\section*{How much do interaction and noise inflate a common die pattern?}

I measured copper thickness after polishing at the same 25 positions on each of 5 dies, with 2 readings per site. I averaged each position over the dies and took the sample variance of those averages as the variance of the common within-die pattern. How far does die-to-die variation of the pattern, together with gauge noise, inflate this number? And what should I increase: dies, repeats or positions?

\subsection*{Answer}

On average the inflation is the variance of one position average, leaving out the die offset common to all positions. More dies shrink all of it, more repeats shrink its noise part, and more positions leave it unchanged.

\textbf{Model.} For die $i=1,\dots,I$, position $j=1,\dots,J$ and reading $k=1,\dots,r$, let
\begin{equation}
y_{ijk}=\mu+d_i+p_j+g_{ij}+e_{ijk},\qquad \sum_j p_j=0 .
\end{equation}
The pattern $p_j$ is fixed, with variance $S^2=\sum_j p_j^2/(J-1)$. The interactions $g_{ij}$ and errors $e_{ijk}$ are all mutually independent, with mean zero and variances $s_I^2$ and $s_e^2$.

Averaging over dies and readings gives position $j$ the random part $u_j=\bar g_j+\bar e_j$, plus a die offset common to all positions. The $u_j$ are independent, with variance
\begin{equation}
b=\frac{1}{I}\left(s_I^2+\frac{s_e^2}{r}\right).
\end{equation}
The common offset cancels in the sample variance $V$ of the position averages. Since $\sum_j p_j=0$,
\begin{equation}
V=S^2+\frac{2}{J-1}\sum_j p_ju_j+\frac{1}{J-1}\sum_j(u_j-\bar u)^2 .
\end{equation}
The middle term has mean zero and the last has mean $b$, so
\begin{equation}
\mathrm{E}[V]=S^2+b .
\end{equation}
This is a statement about the mean: a single $V$ can fall below $S^2$.

\textbf{Dimensional analysis.} $S$, $s_I$ and $s_e$ are lengths, while $I$, $J$ and $r$ are pure numbers. Hence $\mathrm{E}[V]/S^2$ can depend only on $s_I/S$, $s_e/S$, $I$, $J$ and $r$. The model reduces these to one group:
\begin{equation}
\frac{\mathrm{E}[V]}{S^2}=1+x,\qquad x=\frac{b}{S^2}=\frac{I_*}{I},\qquad I_*=\frac{s_I^2+s_e^2/r}{S^2}.
\end{equation}

\textbf{Repeats, and the ratio of noise to interaction.} With $r_*=s_e^2/s_I^2$,
\begin{equation}
b=\frac{s_I^2}{I}\left(1+\frac{r_*}{r}\right)=\frac{s_e^2}{Ir}\left(1+\frac{r}{r_*}\right).
\end{equation}
For $r\gg r_*$ (weak noise) the first form gives a floor $s_I^2/I$ with relative correction $r_*/r$. For $r\ll r_*$ (weak interaction) the second gives $1/r$ scaling with relative correction $r/r_*$.

At a fixed number $N=Ir$ of readings per position, $b=(r s_I^2+s_e^2)/N$. For $s_I>0$ this is smallest at $r=1$: spend the readings on new dies.

\textbf{Dies, and the strength of the pattern.} On the thickness scale the inflation factor is $\sqrt{\mathrm{E}[V]}/S=\sqrt{1+x}$. Its two expansions are
\begin{equation}
\sqrt{1+x}=
\begin{cases}
1+\dfrac{I_*}{2I}+\dots, & I\gg I_*\ \text{(strong pattern)},\\
\sqrt{\dfrac{I_*}{I}}\left(1+\dfrac{I}{2I_*}+\dots\right), & I\ll I_*\ \text{(weak pattern)}.
\end{cases}
\end{equation}
At $I=I_*$ the inflation equals the true pattern variance.

\textbf{Positions.} Hold $S$ and $b$ fixed and take $g_{ij}$ and $e_{ijk}$ to be Gaussian. The middle term of $V$ then has variance $4bS^2/(J-1)$ and the last $2b^2/(J-1)$. Their covariance vanishes because it is odd under $u_j\to-u_j$. Adding the squared bias,
\begin{equation}
\mathrm{E}\big[(V-S^2)^2\big]=b^2\left(1+\frac{q}{J-1}\right),\qquad q=2+\frac{4I}{I_*}.
\end{equation}
The root-mean-square error is therefore $b\,[1+q/(2(J-1))+\dots]$ for $J-1\gg q$, where bias dominates. For $J-1\ll q$ it is $b\sqrt{q/(J-1)}\,[1+(J-1)/(2q)+\dots]$, where scatter dominates. The crossover is $J_*=1+q$.

\textbf{Your layout.} I use a model with assumed values $S=$ 5 nm, $s_I=$ 4 nm and $s_e=$ 6 nm. The crossovers are

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & Your value\\ \hline
repeats $r$ & 2.25 & 2\\
dies $I$ & 1.36 & 5\\
positions $J$ & 17.7 & 25
\end{tabular}
\end{center}

The inflation is $b=$ 6.80 nm$^2$, so $\mathrm{E}[V]=$ 31.8 nm$^2$ against a true 25 nm$^2$. The thickness-scale factor is 1.128; the first-order large-$I$ formula gives 1.136.

Unlimited repeats on the same dies would leave 3.20 nm$^2$. Reading 10 dies once each, with the same total number of readings, gives 5.20 nm$^2$. With Gaussian variation the standard deviation of $V$ is 5.67 nm$^2$, less than the bias, so subtracting the bias matters here.

The number of dies $I$ is varied in the plot of $\mathrm{E}[V]$, for one, two and unlimited repeats, with $S=$ 5 nm, $s_I=$ 4 nm and $s_e=$ 6 nm held fixed. More dies bring every curve down towards the true $S^2$, whereas more repeats on the same dies lower $\mathrm{E}[V]$ only as far as the unlimited-repeats curve, which stays above $S^2$.

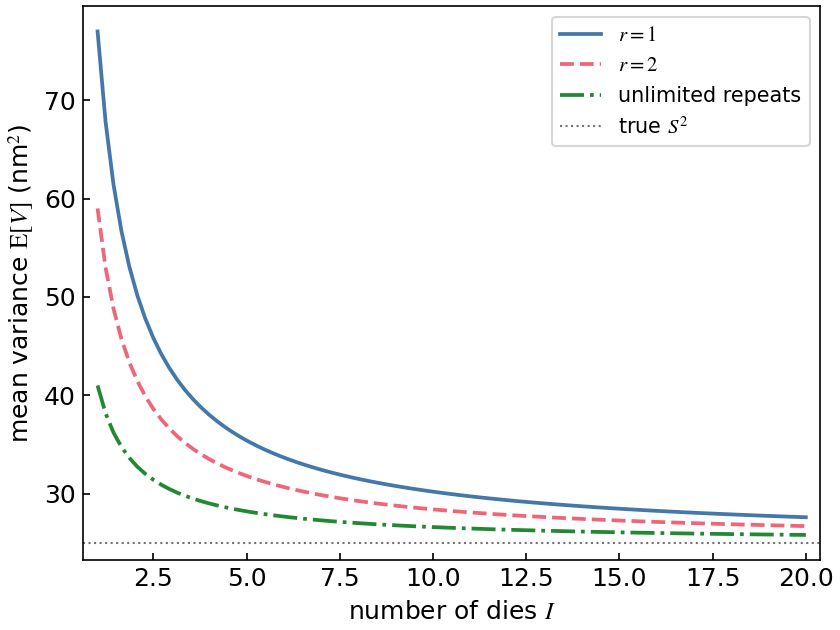

\textbf{Correction from the data.} Let $\bar y_{ij}$ be the site means, and let $M$ be the sum of squares of $\bar y_{ij}-\bar y_i-\bar y_j+\bar y$ divided by $(I-1)(J-1)$, with $I\ge2$. The double centring removes $\mu$, $d_i$ and $p_j$ and leaves $(I-1)(J-1)$ degrees of freedom, so $\mathrm{E}[M]=s_I^2+s_e^2/r=Ib$. Hence
\begin{equation}
\widehat{S^2}=V-\frac{M}{I}
\end{equation}
is an unbiased estimate of $S^2$, and it needs no separate values of $s_I$ and $s_e$.